# The Holstein–Herring surface integral: limits and scaling in a double delta well

## 1. The identity

**On the premises.** A particle of mass $m$ moves in a real potential that is even under $z\to-z$ and has no singularity on the median plane $M$, $z=0$. Centre A lies at $z=-R/2$ and centre B at $z=+R/2$, so that $z$ points from A to B. Let $\psi_g$ and $\psi_u$ be real, normalised bound eigenfunctions, even and odd in $z$, and let $\Delta E=E_u-E_g$. Define

$$\phi=\frac{\psi_g+\psi_u}{\sqrt2},\qquad P=\int_{z>0}\phi^2\,dV,\qquad K=\int_{z<0}\psi_g\psi_u\,dV .$$

We suppose $K\neq0$ and choose the sign of $\psi_u$ so that $K>0$. Each of $\psi_g^2$ and $\psi_u^2$ has half its weight on either side of $M$, and their product is odd. Hence $P=\tfrac12-K<\tfrac12$, which is the sense in which $\phi$ is localised on A.

**On the step from a volume to a surface.** Multiply the Schrödinger equation for $\psi_u$ by $\psi_g$, subtract the same expression with the two states interchanged, and integrate over $z<0$. The potential cancels. Green's theorem, with outward normal $+z$, leaves

$$K\,\Delta E=-\frac{\hbar^2}{2m}\int_M\left(\psi_g\,\partial_z\psi_u-\psi_u\,\partial_z\psi_g\right)dS .$$

By parity, $\psi_u$ and $\partial_z\psi_g$ vanish on $M$, so the integrand equals $2\phi\,\partial_z\phi$. With $K=(1-2P)/2$,

$$\boxed{\;\Delta E=-\frac{2\hbar^2}{m}\,\frac{\int_M\phi\,\partial_z\phi\,dS}{1-2P}\;}\tag{1}$$

In atomic units the prefactor is $-2$. No step required $R$ to be large: (1) holds at every separation at which the premises hold. In one dimension the surface integral is the value of $\phi\,\partial_z\phi$ at $z=0$.

**On the meaning of the denominator.** Write $D=1-2P$, so that $K=D/2$. A particle prepared in $\phi$ is a superposition of two stationary states, and its probability of being on the B side at time $t$ is

$$P(t)=\tfrac12\left[1-D\cos(\Delta E\,t/\hbar)\right].$$

Thus $D$ is the probability that crosses the plane in the transfer time $t_{\rm tr}=\pi\hbar/\Delta E$.

## 2. What dimensions decide

**On the number of parameters.** Take

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}-g\left[\delta(z+R/2)+\delta(z-R/2)\right],\qquad g>0 .$$

The strength $g$ is an energy times a length. The four quantities $\hbar,m,g,R$ involve three independent dimensions and so form one dimensionless group. We use

$$\kappa=\frac{mg}{\hbar^2},\qquad \varepsilon=\frac{\hbar^2\kappa^2}{2m}=\frac{mg^2}{2\hbar^2},\qquad x=\kappa R .$$

A single well binds one state, with decay constant $\kappa$ and energy $-\varepsilon$. For the pair, dimensional analysis gives

$$\Delta E=\varepsilon\,\Delta(x)$$

with a dimensionless function $\Delta$. Large separation, strong wells and large mass are therefore the same limit of $\Delta$. They differ in what happens to the prefactor $\varepsilon$.

**On the scaled form of the identity.** With $s=\kappa z$, energies in units of $\varepsilon$ and wave functions normalised in $s$, the Hamiltonian is $-d^2/ds^2-2\delta(s+x/2)-2\delta(s-x/2)$. Since $2\hbar^2\kappa^2/m=4\varepsilon$, equation (1) becomes

$$\Delta=\frac JD,\qquad J=-4\,\phi(0)\,\phi'(0).\tag{2}$$

## 3. Numerator and denominator in closed form

**On the eigenvalues.** A bound state of energy $-\varepsilon q^2$, with $q>0$, has the form

$$\psi_{g,u}=C_{g,u}\left[e^{-q|s+x/2|}\pm e^{-q|s-x/2|}\right].$$

At each well the slope must jump by $-2\psi$, which gives $q=1\pm e^{-qx}$. Call the even root $a$ and the odd root $b$:

$$a=1+e^{-ax},\qquad b=1-e^{-bx},\qquad \Delta=a^2-b^2.\tag{3}$$

The quantities $W_g=x(a-1)$ and $W_u=x(b-1)$ satisfy $We^W=\pm xe^{-x}$. With $W_0$ the principal branch of the Lambert function,

$$W_g=W_0(xe^{-x}),\qquad W_u=W_0(-xe^{-x}).\tag{4}$$

The second real solution of the odd equation for $x>1$ is $W=-x$. It means $b=0$ and is no bound state.

**On the existence of the odd state.** Solving the odd condition for $x$ gives

$$x=-\frac{\ln(1-b)}{b}=1+\frac b2+\frac{b^2}{3}+\dots\tag{5}$$

The right side increases from 1 to infinity as $b$ runs from 0 to 1. The odd state is therefore bound if and only if $x>1$, and this is the range of (2).

**On the normalisation.** Integration gives $C^{-2}=(2/q)\left[1\pm(1+qx)e^{-qx}\right]$. Eliminating the exponential with (3) reduces this to $C_{g,u}^{-2}=2(1+W_{g,u})$. At the midpoint, $\psi_g(0)=2C_ge^{-ax/2}$ and $\psi_u'(0)=-2bC_ue^{-bx/2}$, so

$$J=8b\,C_gC_u\,e^{-(a+b)x/2}=4b\sqrt{\frac{(a-1)(1-b)}{(1+W_g)(1+W_u)}}.\tag{6}$$

**On checking the identity directly.** The integral $K$ has two parts. To the left of well A the two states are pure exponentials with amplitudes $C_ga$ and $C_ub$ at the well, and this region contributes $C_gC_u\,ab/(a+b)$. Between the well and the midpoint the integrand is a product of a hyperbolic cosine and a hyperbolic sine. After use of (3), that region contributes

$$C_gC_u\left[-\frac{ab}{a+b}+\frac{4b\,e^{-(a+b)x/2}}{a^2-b^2}\right].$$

The terms in $ab/(a+b)$ cancel. Doubling what remains gives $D=J/(a^2-b^2)$, which is (2).

## 4. Large separation

**On the small parameter.** Put $w=e^{-x}$. The series

$$W_0(y)=\sum_{n\ge1}\frac{(-n)^{n-1}}{n!}\,y^n$$

has radius of convergence $1/e$, and here $y=\pm xw$. The expansion parameter is thus $xe^{-x}$. It lies below $1/e$ for every $x>1$ and reaches the circle of convergence at the threshold $x=1$. With the upper sign for $a$ and the lower for $b$,

$$q=1\pm w-xw^2\pm\tfrac32x^2w^3+O(x^3w^4),$$

$$q^2=1\pm2w+(1-2x)w^2\pm(3x^2-2x)w^3+O(x^3w^4).\tag{7}$$

Every term after the first vanishes faster than any power of $1/x$. An expansion of either energy in powers of $1/R$ therefore stops at $-\varepsilon$ and contains no splitting.

**On the first correction.** The even powers of $w$ cancel in the difference:

$$\Delta=4w\left[1+\left(\tfrac32x^2-x\right)w^2+O(x^4w^4)\right].\tag{8}$$

The splitting exceeds $4w$ by 1 % at $x$ = 3.74, as found from (4). Setting the correction displayed in (8) equal to 1 % gives the estimate 3.72.

**On using the orbital of one well.** The normalised state of well A alone is $\phi_0=e^{-|s+x/2|}$. Inserted in (2), it gives

$$J_0=4w,\qquad P_0=w/2,\qquad D_0=1-w .$$

The numerator alone reproduces the leading term of (8). Keeping the denominator gives $4w/(1-w)$, with a relative correction $+w$ that (8) does not contain.

To locate the fault, expand the factors of (6). They are $b=1-w-xw^2+\dots$, then $e^{-(a+b)x/2}=w(1+x^2w^2+\dots)$, and $(1+W_g)(1+W_u)=1-3x^2w^2+\dots$ Hence

$$J=4w\left[1-w+\left(\tfrac52x^2-x\right)w^2+O(x^2w^3)\right],$$

$$D=1-w+x^2w^2+O(x^2w^3).\tag{9}$$

The true numerator and the true denominator both carry the factor $1-w$, and it cancels in the ratio. The orbital $\phi_0$ supplies this factor in the denominator and misses it in the numerator.

At large $x$ the relative error of $4w$ is therefore of order $x^2w^2$, while that of $4w/(1-w)$ is of the lower order $w$. The two errors are equal and opposite at $x$ = 3.23.

**On what the difference leaves out.** The even powers in (7) shift both levels together and do not enter $\Delta E$. They determine the energy of two non-interacting fermions in the same spin state, which by the Pauli principle occupy $\psi_g$ and $\psi_u$. Relative to one particle in each of two distant wells, that energy is

$$U=E_g+E_u+2\varepsilon=\varepsilon\left[2(2x-1)w^2+O(x^3w^4)\right].$$

This exchange repulsion is positive at large $x$, and to leading order $U=(2x-1)\,\Delta E^2/(8\varepsilon)$. Its exponential decay constant is $2\kappa$, twice that of the splitting.

## 5. The threshold

**On how the odd state leaves.** Put $x=1+\eta$ with $0<\eta\ll1$. Inversion of (5) gives

$$b=2\eta-\tfrac83\eta^2+O(\eta^3),\qquad E_u=-4\varepsilon\eta^2\left[1-\tfrac83\eta+O(\eta^2)\right].$$

The decay length of the odd state, $1/(\kappa b)\simeq1/(2\kappa\eta)$, diverges.

The even state passes through $x=1$ smoothly. Differentiating (3) gives, for either root,

$$\frac{dq}{dx}=-\frac{q(q-1)}{1+x(q-1)}.\tag{10}$$

Let $\omega=W_0(1/e)$, whose value is 0.2785. Then $a=1+\omega-\omega\eta+O(\eta^2)$, and

$$\Delta=(1+\omega)^2-2\omega(1+\omega)\,\eta+O(\eta^2).\tag{11}$$

The splitting tends to the finite value 1.634 $\varepsilon$.

**On a ratio of two vanishing quantities.** In (6) we now have

$$1+W_u=\eta-\tfrac23\eta^2+\dots,\qquad 1+W_g=1+\omega+O(\eta^2).$$

The factors $b$, $\sqrt{1-b}$, $\sqrt{a-1}$ and $(1+W_u)^{-1/2}$ have relative corrections $-\tfrac43\eta$, $-\eta$, $-\tfrac12\eta$ and $+\tfrac13\eta$. Their sum is $-\tfrac52\eta$, so

$$J=8\sqrt{\frac{\omega\,\eta}{1+\omega}}\left[1-\tfrac52\eta+O(\eta^2)\right],$$

$$D=8\sqrt{\frac{\omega\,\eta}{(1+\omega)^5}}\left[1-\left(\frac52-\frac{2\omega}{1+\omega}\right)\eta+O(\eta^2)\right].\tag{12}$$

Both vanish as $\sqrt\eta$. Each is linear in $\psi_u$ within the range of $\psi_g$, and as the odd state spreads, its amplitude at well A falls as $C_ub\simeq\sqrt{2\eta}$.

It follows that $P\to\tfrac12$: the function $\phi$ ceases to favour either side, although (1) still holds. The numerator taken alone, with the true $\phi$, would predict zero splitting where (11) gives a finite one.

The division by $D$ in (2) is what keeps the splitting finite at the threshold, as the plot of $\Delta$ and $J$ against $x$, from (3), (4) and (6), shows. As $x\to1$ the numerator $J$ turns over and falls to zero, while $\Delta$ rises to 1.634. The single-orbital estimates $J_0$ and $J_0/D_0$ lie below and above $\Delta$ respectively and give no sign of the threshold; at large $x$ all four curves merge.

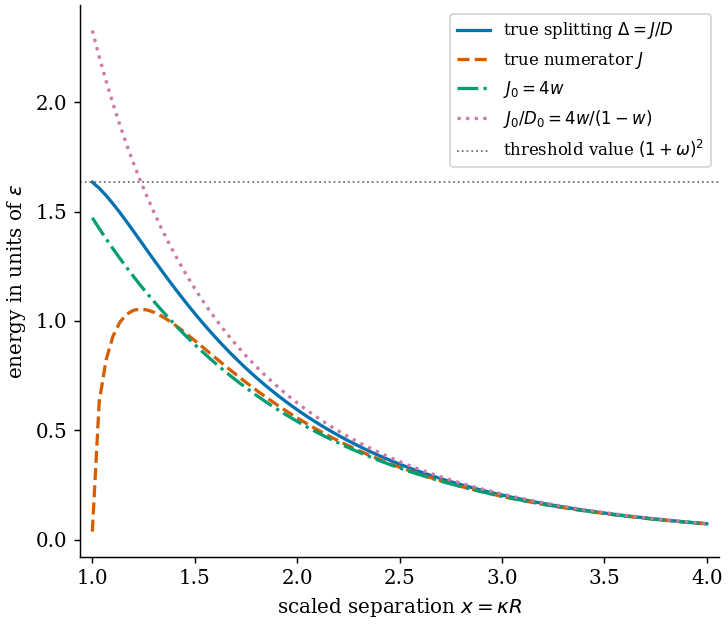

**On where localisation is lost.** Define the crossover by $D=\tfrac12$, that is $P=\tfrac14$. The leading term of (12) places it at $\eta=(1+\omega)^5/(2^8\,\omega)$, which is 0.0479. The closed forms (4) and (6) place it at $\eta$ = 0.0601.

## 6. Small separation

**On the united well.** For $x\le1$ there is one bound state, and the premises of (1) fail. The even root remains. Expanding its equation as $a=2-ax+\tfrac12a^2x^2-\dots$ and iterating gives

$$a=2-2x+4x^2+O(x^3),\qquad E_g=-4\varepsilon\left[1-2x+5x^2+O(x^3)\right].\tag{13}$$

The limit $-4\varepsilon$ is the energy of a single well of strength $2g$, since the binding energy is quadratic in the strength.

The crossover between the united well and two separate wells may be put where $E_g$ is midway between $-4\varepsilon$ and $-\varepsilon$. There $a=\sqrt{5/2}$, and (3) gives $x=-\ln(a-1)/a$, which is 0.343.

**On continuing the asymptotic formula.** The expression $4e^{-x}$ is smooth at $x=1$ and gives no sign that a level has been lost. At the threshold it amounts to 0.900 of the true splitting. Below the threshold the lowest excitation leads to the continuum edge and costs $\varepsilon a^2=\varepsilon(4-8x+\dots)$. The continued formula gives $\varepsilon(4-4x+\dots)$, which has the same limit and half the slope.

## 7. One parameter at a time

**On the three exponents.** Define $L(x)=d\ln\Delta/d\ln x$. By (10),

$$L=-\frac{2x}{a^2-b^2}\left[\frac{a^2(a-1)}{1+W_g}+\frac{b^2(1-b)}{1+W_u}\right].\tag{14}$$

Both terms in the bracket are positive for $x>1$, so $L<0$. Because $\varepsilon\propto mg^2$ and $x\propto mgR$, varying one of $R,m,g$ with the other two fixed gives

$$\frac{\partial\ln\Delta E}{\partial\ln R}=L,\qquad \frac{\partial\ln\Delta E}{\partial\ln m}=1+L,\qquad \frac{\partial\ln\Delta E}{\partial\ln g}=2+L .$$

At the threshold, (11) gives $L=-2\omega/(1+\omega)$, which is −0.436. At large $x$, differentiation of (8) gives

$$L=-x-x(3x^2-5x+1)\,w^2+\dots$$

**On varying the separation.** The odd state is bound for $R>\hbar^2/(mg)$. Since $L<0$, the splitting falls monotonically with $R$. Its threshold value $(1+\omega)^2\varepsilon$ is thus the least upper bound on the splitting of two wells of given strength.

**On varying the strength.** The odd state is bound for $g>g_c=\hbar^2/(mR)$, and $x=g/g_c$. For $g\ll g_c$, equation (13) gives $E_g\simeq-(2mg^2/\hbar^2)(1-2g/g_c)$. For $g\gg g_c$,

$$\Delta E\simeq\frac{2mg^2}{\hbar^2}\,e^{-mgR/\hbar^2}.$$

Just above threshold $2+L$ is positive, so deeper wells increase the splitting. At large $g$ the exponential prevails. The maximum between these regimes lies where $L=-2$, at $x_g$ = 1.80; the leading form $L=-x$ would put it at $x$ = 2. The splitting at this maximum is 2.40 $\hbar^2/(2mR^2)$.

**On varying the mass.** The odd state is bound for $m>m_c=\hbar^2/(gR)$. Here $x=m/m_c$ and $\Delta E=(g/2R)\,x\Delta(x)$. The exponent $1+L$ is also positive at threshold, and the maximum lies where $L=-1$, at $x_m$ = 1.16. The leading form would put this maximum at the threshold itself and so miss the initial rise.

**On what is held fixed.** At fixed $g$ the exponent $x$ is linear in $m$. If the binding energy $\varepsilon$ is fixed instead, then $x=R\sqrt{2m\varepsilon}/\hbar$ grows as $\sqrt m$. In that case $\partial\ln\Delta E/\partial\ln m=L/2$, and the splitting falls monotonically with the mass.

## 8. Numbers for a model

**On the system.** Consider an electron in a model semiconductor with two identical thin attractive layers, each represented by a delta well. We assume an isotropic, uniform effective mass of 0.2 $m_e$ and assume a strength $g$ of 0.2 eV nm. Motion along the layers separates and adds the same energy to both states at equal in-plane momentum, so the splitting is that of the one-dimensional problem. All values below belong to this model.

The scales are $1/\kappa$ = 1.90 nm and $\varepsilon$ = 52.5 meV. The upper bound on the splitting is 85.8 meV. The table uses (3), (4) and (6), and its last two columns divide the two single-orbital estimates by the true splitting.

| $R$ (nm) | $x$ | $\Delta E$ (meV) | $t_{\rm tr}$ (ps) | $D$ | $J_0/\Delta$ | $J_0/(D_0\Delta)$ |
|---|---|---|---|---|---|---|
| 2 | 1.05 | 83.5 | 0.0248 | 0.4636 | 0.87965 | 1.35328 |
| 3 | 1.57 | 50.0 | 0.0413 | 0.8947 | 0.86921 | 1.09617 |
| 4 | 2.10 | 28.0 | 0.0739 | 0.9431 | 0.91921 | 1.04752 |
| 6 | 3.15 | 9.21 | 0.225 | 0.9748 | 0.97755 | 1.02134 |
| 10 | 5.25 | 1.10 | 1.87 | 0.9955 | 0.99900 | 1.00428 |
| 14 | 7.35 | 0.135 | 15.3 | 0.9994 | 0.99997 | 1.00061 |

In the first row less than half the probability crosses the plane during a transfer. In the last two rows the bare numerator $J_0$ is closer to the true splitting than $J_0/D_0$, in agreement with (8) and (9).

**On the order of the crossovers.** For these layers they fall as follows.

| Crossover | $x$ | $R$ (nm) |
|---|---|---|
| $E_g$ midway between its limits | 0.343 | 0.654 |
| Odd state becomes bound | 1 | 1.90 |
| $D=1/2$ | 1.06 | 2.02 |
| $\Delta E$ stationary in $m$ | 1.16 | 2.20 |
| $\Delta E$ stationary in $g$ | 1.80 | 3.43 |
| Errors of $J_0$ and $J_0/D_0$ equal and opposite | 3.23 | 6.14 |
| $\Delta$ exceeds $4w$ by 1 % | 3.74 | 7.12 |

At $R$ = 6 nm the exponents for separation, mass and strength are −3.25, −2.25 and −1.25, so a small increase in any of the three lowers the splitting. At this separation the odd state is lost when $g$ falls to 0.0635 eV nm. The splitting peaks at $g$ = 0.114 eV nm, where it is 12.7 meV.

## 9. When the unperturbed orbital gives the leading term

**On the Coulomb case.** Use atomic units and let one electron move in the potential $-1/r-1/r_B$, where $r$ and $r_B$ are its distances from A and B. The unperturbed orbital is $\phi_0=e^{-r}/\sqrt\pi$. On $M$ we have $\partial_z\phi_0=-(R/2r)\phi_0$ and $dS=2\pi r\,dr$, so

$$-2\int_M\phi_0\,\partial_z\phi_0\,dS=2R\int_{R/2}^\infty e^{-2r}\,dr=Re^{-R}.\tag{15}$$

The weight beyond the plane is $P_0=(R+2)e^{-R}/4$, so the denominator tends to 1.

**On the missing constant.** Write $\phi=\phi_0\chi$ and take as the premise of a large-$R$ expansion that, on the A side, $\chi$ varies on the scale $R$ and tends to 1 at A. The function $\phi$ obeys the Schrödinger equation at the mean energy of the two states, apart from a term proportional to the exponentially small $\Delta E$. First-order perturbation theory gives that energy as $-\tfrac12-1/R$, without the nuclear repulsion. To this order,

$$\frac{\partial\chi}{\partial r}-\tfrac12\nabla^2\chi=\left(\frac1{r_B}-\frac1R\right)\chi .$$

The Laplacian is of order $R^{-2}$ and the other terms are of order $R^{-1}$, so it drops out at leading order. On the axis between the centres $r_B=R-r$, and integration gives

$$\chi=\frac{R}{R-r}\,e^{-r/R},\qquad \chi^2\big|_{r=R/2}=\frac4e .$$

At distance $\rho$ from the axis, the integrand of (15) falls off as $e^{-2\rho^2/R}$. It thus samples a disc of radius of order $\sqrt R$, over which $\chi$ is constant to leading order. The derivative of $\chi$ adds a term of relative order $1/R$. Hence

$$\Delta E\simeq\frac4e\,Re^{-R}.$$

The unperturbed 1s orbital yields the fraction $e/4$ = 0.680 of this leading term, and the deficit persists as $R\to\infty$.

**On the range of the potential.** Keep the decay constant equal to 1 and give the wells a tail $-c/r^n$ with $n>1$. The same integration along the axis gives

$$\ln\chi\big|_{r=R/2}=c\int_0^{R/2}\left[\frac1{(R-r)^n}-\frac1{R^n}\right]dr=c\,R^{1-n}\left[\frac{2^{n-1}-1}{n-1}-\frac12\right].$$

A perturbation of size $R^{-n}$ acts over a path of length $R/2$. For $n>1$ the accumulated effect vanishes at large $R$, and the unperturbed orbital gives the correct leading coefficient. As $n\to1$ the dependence on $R$ disappears, leaving $c(\ln2-\tfrac12)$, which for $c=1$ is the Coulomb result. The potential of the delta well B is zero on the whole A side, so $\chi=1$ at this order, and $\phi_0$ gives the coefficient 4 of equation (8).